## How soon can benzotriazole diffusion re-cover freshly bared copper?

**Question.** A copper surface is being polished in a slurry that contains 0.1 mM benzotriazole at room temperature. Suppose an abrasive contact strips the inhibitor film from a plane of copper, and the slurry in front of it is then left unstirred. I would like to know how soon diffusion can bring enough benzotriazole for a new monolayer. I was given

$$t=\frac{\pi N^2}{4Dc^2}$$

for the time to supply $N$ molecules per unit area from bulk concentration $c$, on the assumption that every molecule reaching the plane adsorbs. Where does the factor $\pi/4$ come from? And why is this a lower bound when the adsorption itself takes time, or when some molecules leave again?

---

**Answer.** The factor comes from integrating a diffusive flux that falls as $1/\sqrt t$. The bound follows because the total uptake depends on the concentration right at the surface, and that concentration cannot be lower than zero. Both statements are derived below.

### Premises and conventions

The copper plane is at $x=0$ and the slurry fills $x>0$. The number of dissolved inhibitor molecules per unit volume is $n(x,t)$. I use these premises:

1. The plane is bared uniformly at $t=0$ and is wide enough for $n$ to depend on $x$ and $t$ alone.
2. The liquid is at rest, and the inhibitor obeys Fick's law with a constant diffusion coefficient $D$.
3. No reaction in the liquid creates or consumes inhibitor.
4. At $t=0$ the concentration is uniform, $n(x,0)=c$, and it stays at $c$ far from the plane.
5. All inhibitor that arrives on the plane comes from this liquid. The adsorbed amount per unit area, $\Gamma(t)$, counts from $\Gamma(0)=0$.

$N$ is the number of molecules per unit area that a complete monolayer needs. The concentration $c$ is a number density, so a molar concentration has to be multiplied by the Avogadro constant first.

Flux towards the copper is counted as positive. Fick's law then gives the arrival rate per unit area

$$J(t)=D\left.\frac{\partial n}{\partial x}\right|_{x=0},\qquad \frac{d\Gamma}{dt}=J(t). \tag{1}$$

The sign is positive because a concentration that rises with $x$ drives molecules towards smaller $x$. Conservation of molecules in the liquid gives

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}. \tag{2}$$

### What "every molecule adsorbs" means

Let the surface capture molecules at the rate $J=k\,n(0,t)$, where $k$ is a rate coefficient with the unit of a velocity. Then $n(0,t)=J/k$. For a finite flux, the limit $k\to\infty$ gives

$$n(0,t)=0\qquad (t>0). \tag{3}$$

This is the condition for a perfect sink. It is applied until the monolayer is complete. The case of finite $k$ is solved further down, and its limit confirms this step.

### Concentration in front of a perfect sink

Equation (2) and the conditions on $n$ keep their form when $x$ is multiplied by $\lambda$ and $t$ by $\lambda^2$. This suggests a solution that depends on $x/\sqrt t$. Try

$$n(x,t)=c\,f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .$$

The chain rule gives

$$\frac{\partial n}{\partial t}=-\frac{c\,\eta}{2t}f'(\eta),\qquad
\frac{\partial^2 n}{\partial x^2}=\frac{c}{4Dt}f''(\eta).$$

Inserting both in (2) and multiplying by $4t/c$ leaves an ordinary differential equation:

$$f''=-2\eta f'. \tag{4}$$

It is of first order in $f'$ and has the solution $f'=A e^{-\eta^2}$. The sink requires $f(0)=0$. The initial condition and the condition far away both require $f\to1$ as $\eta\to\infty$, since $\eta$ becomes infinite for $t\to0$ at fixed $x>0$ and for $x\to\infty$ at fixed $t$. Therefore

$$1=A\int_0^\infty e^{-\eta^2}d\eta=A\frac{\sqrt\pi}{2},\qquad A=\frac{2}{\sqrt\pi},$$

and

$$n(x,t)=c\,\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right). \tag{5}$$

### Flux, uptake and time

The slope of (5) at the plane is $c\,f'(0)/(2\sqrt{Dt})$ with $f'(0)=2/\sqrt\pi$. Equation (1) becomes

$$J(t)=c\sqrt{\frac{D}{\pi t}}. \tag{6}$$

The flux diverges at $t=0$, where the concentration step is sharp, but its integral is finite:

$$\Gamma_{\rm sink}(t)=\int_0^t c\sqrt{\frac{D}{\pi s}}\,ds
=2c\sqrt{\frac{Dt}{\pi}}. \tag{7}$$

The molecules missing from the liquid provide a check. Their number per unit area is

$$\int_0^\infty (c-n)\,dx=2c\sqrt{Dt}\int_0^\infty\operatorname{erfc}(\eta)\,d\eta
=2c\sqrt{Dt}\,\frac1{\sqrt\pi},$$

which equals (7).

The uptake (7) increases steadily with time, so it reaches $N$ once. Setting $\Gamma_{\rm sink}(t_D)=N$ and squaring gives $N^2=4c^2Dt_D/\pi$, or

$$\boxed{\,t_D=\frac{\pi N^2}{4Dc^2}\,} \tag{8}$$

The factor 4 in the denominator depends on the integration in (7). If the instantaneous flux (6) is multiplied by $t$ and set equal to $N$, the result is $\pi N^2/(Dc^2)$, which is four times too long. The mean flux up to time $t$ is twice the flux at time $t$, and the time goes as the square of that factor.

A length makes the formula easier to read. Define

$$\ell=\frac Nc,\qquad t_D=\frac{\pi}{4}\frac{\ell^2}{D}. \tag{9}$$

A layer of slurry of thickness $\ell$ initially holds the inhibitor for one monolayer. Doubling $c$ halves $\ell$ and divides the time by 4. During the supply, $\Gamma_{\rm sink}/N=\sqrt{t/t_D}$, so half of the monolayer arrives in the first quarter of the time.

### Why it is a lower bound

Now drop the perfect sink. Let the adsorption follow any law, with a surface concentration $n_s(t)=n(0,t)$ that is bounded and not negative. Molecules may bounce off, find occupied sites or desorb. Premises 1 to 5 stay in force.

Work with the deficit $w=c-n$. It obeys

$$\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial x^2},\qquad w(x,0)=0,\qquad w(0,t)=c-n_s(t),$$

and it vanishes with its slope far from the plane, fast enough for the integrals below to converge. By conservation, the net adsorbed amount is what the liquid has lost:

$$\Gamma(T)=\int_0^\infty w(x,T)\,dx. \tag{10}$$

To express this through $n_s$, choose a fixed final time $T$ and define, for $0\le s<T$, the weight

$$\varphi(x,s)=\operatorname{erf}\!\left(\frac{x}{2\sqrt{D(T-s)}}\right).$$

It has the form of (5) with the remaining time $T-s$ in place of $t$. Since $\partial/\partial s$ is minus the derivative with respect to the remaining time,

$$\frac{\partial\varphi}{\partial s}=-D\frac{\partial^2\varphi}{\partial x^2},\qquad
\varphi(0,s)=0,\qquad
\left.\frac{\partial\varphi}{\partial x}\right|_{x=0}=\frac{1}{\sqrt{\pi D(T-s)}} .$$

Differentiate the weighted deficit and integrate by parts twice:

$$\begin{aligned}
\frac{d}{ds}\int_0^\infty\varphi w\,dx
&=\int_0^\infty\left(-D\frac{\partial^2\varphi}{\partial x^2}w+D\varphi\frac{\partial^2w}{\partial x^2}\right)dx\\
&=D\left[\varphi\frac{\partial w}{\partial x}-\frac{\partial\varphi}{\partial x}w\right]_0^\infty\\
&=\sqrt{\frac{D}{\pi(T-s)}}\,\bigl(c-n_s(s)\bigr).
\end{aligned}$$

The upper limit contributes nothing because $w$ and its slope vanish there. At the lower limit the first term drops out because $\varphi(0,s)=0$.

Integrate from $s=0$ to $s=T$. The weighted deficit starts at zero because $w(x,0)=0$. As $s\to T$, the weight tends to 1 at every $x>0$ and stays between 0 and 1, so the weighted deficit tends to the integral in (10). Hence

$$\Gamma(T)=\sqrt{\frac D\pi}\int_0^T\frac{c-n_s(s)}{\sqrt{T-s}}\,ds. \tag{11}$$

Because $n_s\ge0$,

$$\Gamma(T)\le c\sqrt{\frac D\pi}\int_0^T\frac{ds}{\sqrt{T-s}}=2c\sqrt{\frac{DT}{\pi}}. \tag{12}$$

If the monolayer is first complete at time $T$, then $\Gamma(T)=N$, and (12) gives $N\le2c\sqrt{DT/\pi}$. Solving for $T$ yields

$$T\ge\frac{\pi N^2}{4Dc^2}=t_D. \tag{13}$$

Thus no adsorption law can beat the perfect sink under the stated premises. Setting $n_s=0$ in (11) also reproduces (7) without the similarity trial.

### A finite capture rate, solved explicitly

The law $J=k\,n_s$ with constant $k$ shows how the bound is approached. Here $k$ is taken not to change as sites fill. The solution is

$$n(x,t)=c\left[\operatorname{erf}(\eta)+E(x,t)\right],\qquad
E=e^{kx/D+k^2t/D}\operatorname{erfc}\!\left(\eta+k\sqrt{\frac tD}\right). \tag{14}$$

To verify it, note that the square of the argument of erfc is $\eta^2+kx/D+k^2t/D$. The exponentials therefore combine to $e^{-\eta^2}$ whenever erfc is differentiated:

$$\frac{\partial E}{\partial x}=\frac kD E-\frac{e^{-\eta^2}}{\sqrt{\pi Dt}}. \tag{15}$$

A second differentiation, and the corresponding one in time, give

$$D\frac{\partial^2E}{\partial x^2}=\frac{k^2}{D}E-\frac{k\,e^{-\eta^2}}{\sqrt{\pi Dt}}+\frac{\eta\,e^{-\eta^2}}{\sqrt\pi\,t}=\frac{\partial E}{\partial t}.$$

So $E$ satisfies the diffusion equation, as does the erf term. At $x=0$ the slope of the erf term, $1/\sqrt{\pi Dt}$, cancels the last term in (15). What remains is $D\,\partial n/\partial x=k\,n$, the required capture law. For $t\to0$ at fixed $x>0$, erf tends to 1 and $E$ to 0, so the initial condition holds too.

With $\tau=k^2t/D$, the surface concentration is $n_s=c\,e^\tau\operatorname{erfc}\sqrt\tau$. Since

$$\frac{d}{d\tau}\left(e^\tau\operatorname{erfc}\sqrt\tau\right)=e^\tau\operatorname{erfc}\sqrt\tau-\frac1{\sqrt{\pi\tau}},$$

integrating $J=k\,n_s$ over time gives

$$\Gamma_k(t)=2c\sqrt{\frac{Dt}{\pi}}-\frac{cD}{k}\left(1-e^\tau\operatorname{erfc}\sqrt\tau\right). \tag{16}$$

Substituting $u=\sqrt\tau+y$ in the integral that defines erfc gives

$$e^\tau\operatorname{erfc}\sqrt\tau=\frac2{\sqrt\pi}\int_0^\infty e^{-y^2-2y\sqrt\tau}\,dy ,$$

which lies between 0 and 1 for $\tau>0$. The uptake therefore falls short of the perfect sink by a positive amount smaller than $cD/k$. At the completion time $T_k$, where $\Gamma_k=N$, this means

$$N<2c\sqrt{\frac{DT_k}{\pi}}<N+\frac{cD}{k}.$$

Squaring and dividing by $4Dc^2/\pi$ encloses the time:

$$t_D<T_k<t_D\left(1+\frac{Dc}{kN}\right)^2. \tag{17}$$

As $k\to\infty$ both ends coincide, which confirms the perfect-sink condition (3).

### If the slurry is a thin trapped layer

Let an inert wall at $x=H$ close the liquid, so that $\partial n/\partial x=0$ there, and let $0\le n_s\le c$. Reflect the layer about $x=H$. The deficit then obeys the diffusion equation on $0<x<2H$, starts at zero and has boundary values between 0 and $c$. The maximum principle gives $0\le w\le c$ throughout.

The integration by parts that led to (11) now ends at $H$. It gains the term

$$-D\left.\frac{\partial\varphi}{\partial x}\right|_{x=H}w(H,s)\le0,$$

because $\varphi$ rises with $x$ and $w$ is not negative. This term can reduce the uptake but cannot raise it, so (12) and the bound (13) remain valid.

There is also a limit on the total amount:

$$\Gamma(T)=\int_0^H w\,dx\le cH. \tag{18}$$

A trapped layer with $H<\ell$ therefore cannot complete the monolayer, however long one waits.

### Numerical illustration

Take the stated concentration of 0.1 mM, which is 0.1 mol/m³. For the remaining parameters I use a model inhibitor with an assumed room-temperature diffusion coefficient $D=$ 10⁻⁹ m²/s and an assumed monolayer density $N=$ 3 molecules per nm².

The number density is

$$c=N_{\rm A}c_{\rm molar},$$

which gives 6.02 × 10²² m⁻³. The slurry thickness that holds one monolayer is $\ell=N/c=$ 49.8 µm. Equation (8) then gives

**$t_D=$ 1.95 s.**

Half of the monolayer can arrive within 0.487 s, and the other half needs the remaining 1.46 s.

To see the bound at work, add an assumed capture coefficient $k=$ 10⁻⁴ m/s. Solving $\Gamma_k(T_k)=N$ with (16) gives $T_k=$ 2.71 s. This lies above $t_D$ and below the upper limit of 2.81 s from (17).

The completion time $T_k$ is plotted against the capture coefficient $k$, together with the two limits from (17), for fixed $c_{\rm molar}=$ 0.1 mol/m³, $D=$ 10⁻⁹ m²/s and $N=$ 3 molecules per nm². As $k$ grows, $T_k$ falls towards $t_D$ but stays above it, and the upper limit closes in from the other side.

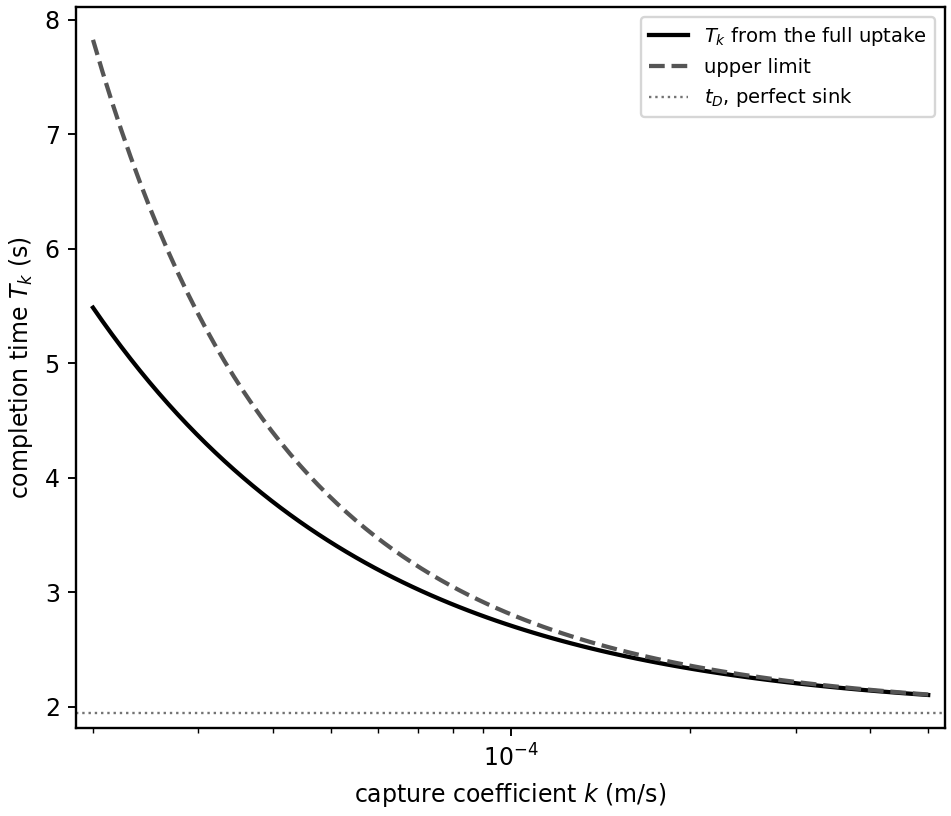

For this model slurry, then, repassivation by a full monolayer takes at least 1.95 s from the moment the copper is bared, whatever the adsorption law.